## Nucleation barrier of an octahedral void in silicon

### Problem

A model of fast-cooled float-zone silicon at 1050 °C contains vacancies at a concentration $C$. Let $C_{\rm eq}$ be the concentration in equilibrium with a flat crystal surface at the same temperature, and let $S=C/C_{\rm eq}$. The data are:

| Quantity | Value | Status |
|---|---|---|
| Supersaturation $S$ | 200 | assumed |
| Free energy of a {111} face, $\gamma$ | 0.8 J/m² | assumed |
| Atomic volume $\Omega$ | 0.02 nm³ | assumed |
| Boltzmann constant $k$ | 0.08617 meV/K | constant |

A void is a regular octahedron bounded by eight {111} faces. Vacancies form an ideal dilute solution whose concentration stays fixed while the void forms. Each absorbed vacancy adds a volume $\Omega$ to the void. Strain, edge and corner energies are set to zero, and the void size is treated as continuous.

Find (a) the critical edge, (b) the nucleation barrier, (c) the number of vacancies in the critical void, and (d) the supersaturation at which the barrier equals 25 $kT$.

### Solution

**Geometry.** Eight equilateral triangles of edge $a$ have the total area

$$A=8\cdot\frac{\sqrt3}{4}a^2=2\sqrt3\,a^2 .$$

Two square pyramids of base $a^2$ and height $a/\sqrt2$ have the volume

$$V=2\cdot\frac13\,a^2\,\frac{a}{\sqrt2}=\frac{\sqrt2}{3}a^3 .$$

**Free energy.** A dissolved vacancy has the chemical potential $kT\ln S$, measured from equilibrium with the flat surface. A void of volume $V$ absorbs $V/\Omega$ vacancies, so the driving free energy per volume is $F=kT\ln S/\Omega$, and

$$\Delta G(a)=2\sqrt3\,\gamma a^2-\frac{\sqrt2}{3}Fa^3 .$$

For $S>1$, the condition $d\Delta G/da=4\sqrt3\,\gamma a-\sqrt2\,Fa^2=0$ has the nonzero root

$$a^*=\frac{2\sqrt6\,\gamma}{F}.$$

There the second derivative is $-4\sqrt3\,\gamma<0$, so $\Delta G$ has a maximum. Insertion of $a^*$ gives

$$\Delta G^*=48\sqrt3\,\frac{\gamma^3}{F^2}-32\sqrt3\,\frac{\gamma^3}{F^2}=\frac{16\sqrt3\,\gamma^3}{F^2}.$$

**Driving free energy.** With $T$ = (1050 + 273.15) K = 1323.15 K, the thermal energy is $kT$ = 0.1140 eV. Hence

$F$ = (0.1140 eV)(ln 200)/(0.02 nm³) = 30.21 eV/nm³.

In the same units, $\gamma$ = 4.993 eV/nm².

**(a) Critical edge.**

$a^*$ = 2√6 (4.993 eV/nm²)/(30.21 eV/nm³) = **0.810 nm**.

**(b) Barrier.**

$\Delta G^*$ = 16√3 (4.993 eV/nm²)³/(30.21 eV/nm³)² = **3.78 eV**, or 33.2 $kT$.

**(c) Vacancies in the critical void.** The subtracted volume term in $\Delta G^*$ equals $2\Delta G^*$, and it also equals $N^*kT\ln S$. Therefore

$$N^*=\frac{2\Delta G^*}{kT\ln S},$$

which gives $N^*$ = **12.5**.

**(d) Required supersaturation.** Setting $\Delta G^*=n\,kT$ and solving for $S>1$ gives

$$\ln S_n=\left[\frac{16\sqrt3\,\gamma^3\Omega^2}{n\,(kT)^3}\right]^{1/2}.$$

For $n$ = 25, $\ln S_n$ = 6.10 and $S_n$ = **447**. In this model, lowering the barrier from 33.2 $kT$ to 25 $kT$ at fixed temperature requires raising the vacancy concentration by a factor of 2.23.

Supersaturation $S$ is varied on a logarithmic axis in the plot of the barrier $\Delta G^*/kT$, with the temperature fixed at 1050 °C, $\gamma$ at 0.8 J/m² and $\Omega$ at 0.02 nm³. The barrier falls ever more slowly along this axis, passing 33.2 at the assumed $S$ = 200 and reaching the target of 25 at $S$ = 447.

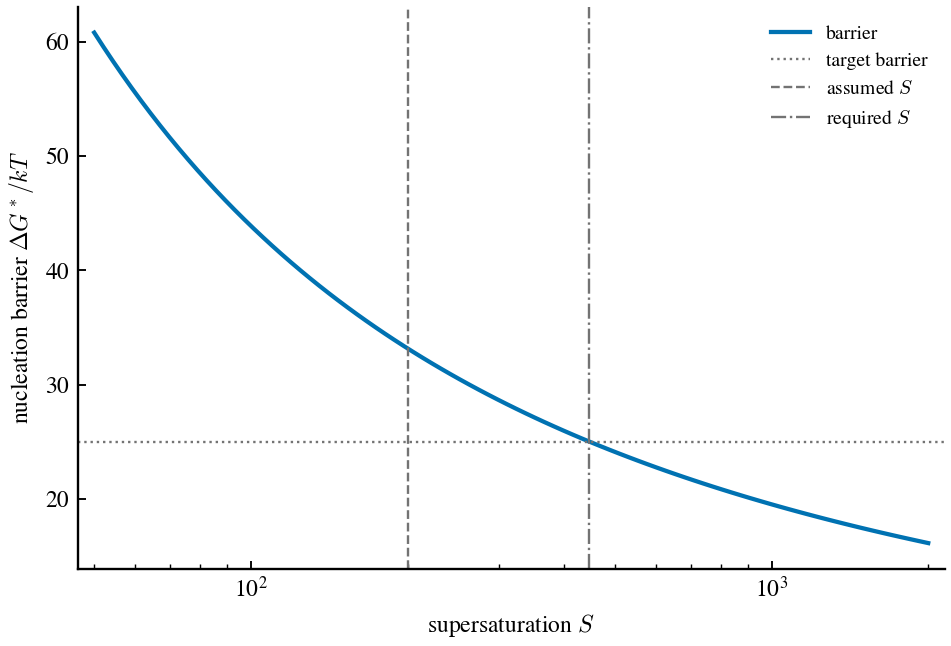

